# Choosing a shell from folded error curves

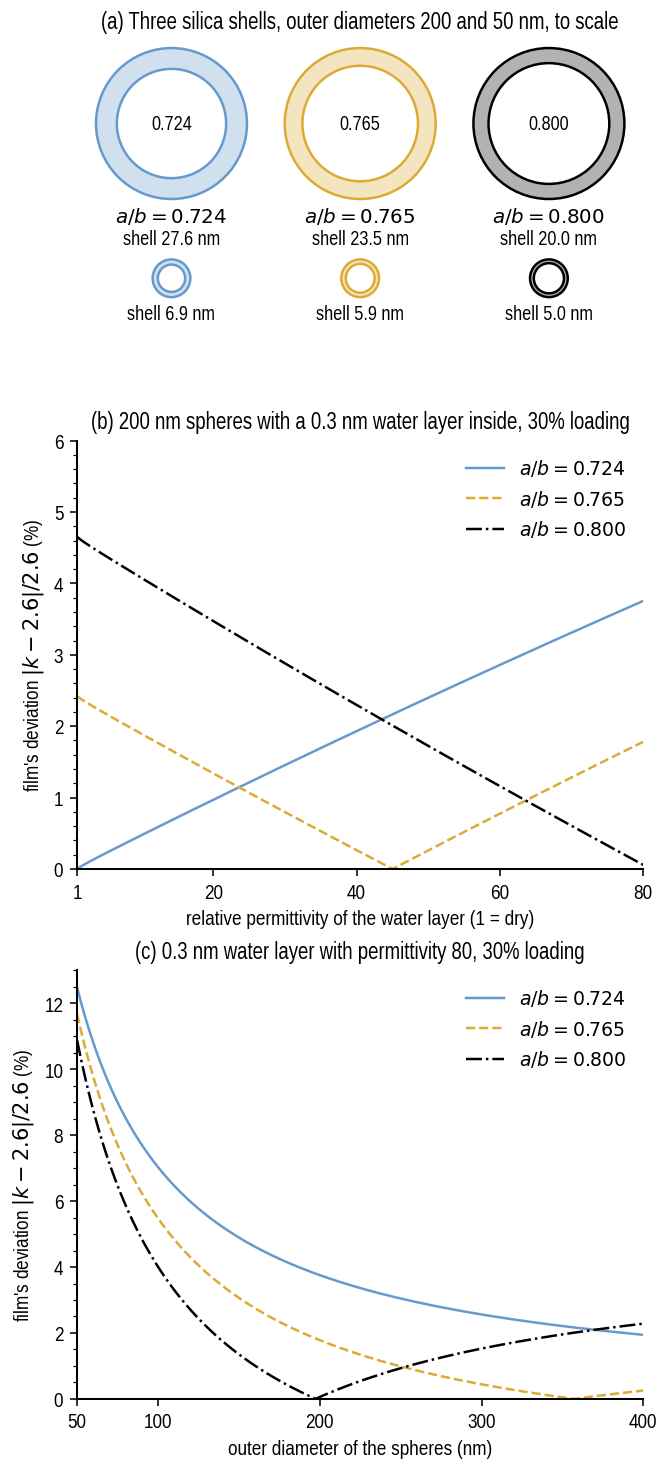

The curves give the calculated error of a polymer film (permittivity 2.6) filled with hollow silica spheres of inner radius $a$ and outer radius $b$. The model is quasi-static, with Maxwell Garnett mixing. Because the error is plotted as a magnitude, restore its sign before comparing designs.

## Unfold, then compare

**1. Find the sign.** A more polarizable water layer raises the film's permittivity $k$. In panel (b), the dashed curve is therefore negative left of its kink and positive right of it. Solid is positive throughout once wet; dash-dotted is negative throughout.

**2. Read the crossings.** At every crossing in (b), one film lies above 2.6 and the other equally far below. Their permittivities differ by twice the plotted height, and the signed curves never meet.

**3. Follow the lowest line.** It passes from solid to dashed to dash-dotted. Drop a vertical from each handover to find the layer permittivities at which the best design changes.

**4. Allow for ignorance.** If the layer could lie anywhere from dry to 80, compare the highest point of each curve. Dashed wins, with a worst case of 2.4%. Its signed error runs from −2.4% to +1.8%, a span of 4.2 points, against about 3.8 for solid and 4.6 for dash-dotted. Changing $a/b$ thus mainly shifts the error and only mildly alters the sensitivity to water. A ratio slightly below 0.765 would centre the span, at about ±2.1%.

## Change the size

Panel (c) fixes the layer at 80, bulk water's value, which a layer one molecule thick need not have. Here the signs run the other way: left of a kink, $k$ is too high, because a layer of fixed thickness matters more in a smaller void.

Follow the lowest line again to see where dash-dotted hands over to dashed. At the left edge, all three errors are positive and lie within 2 points of one another: for 50 nm spheres, drying gains far more than choosing among these shells.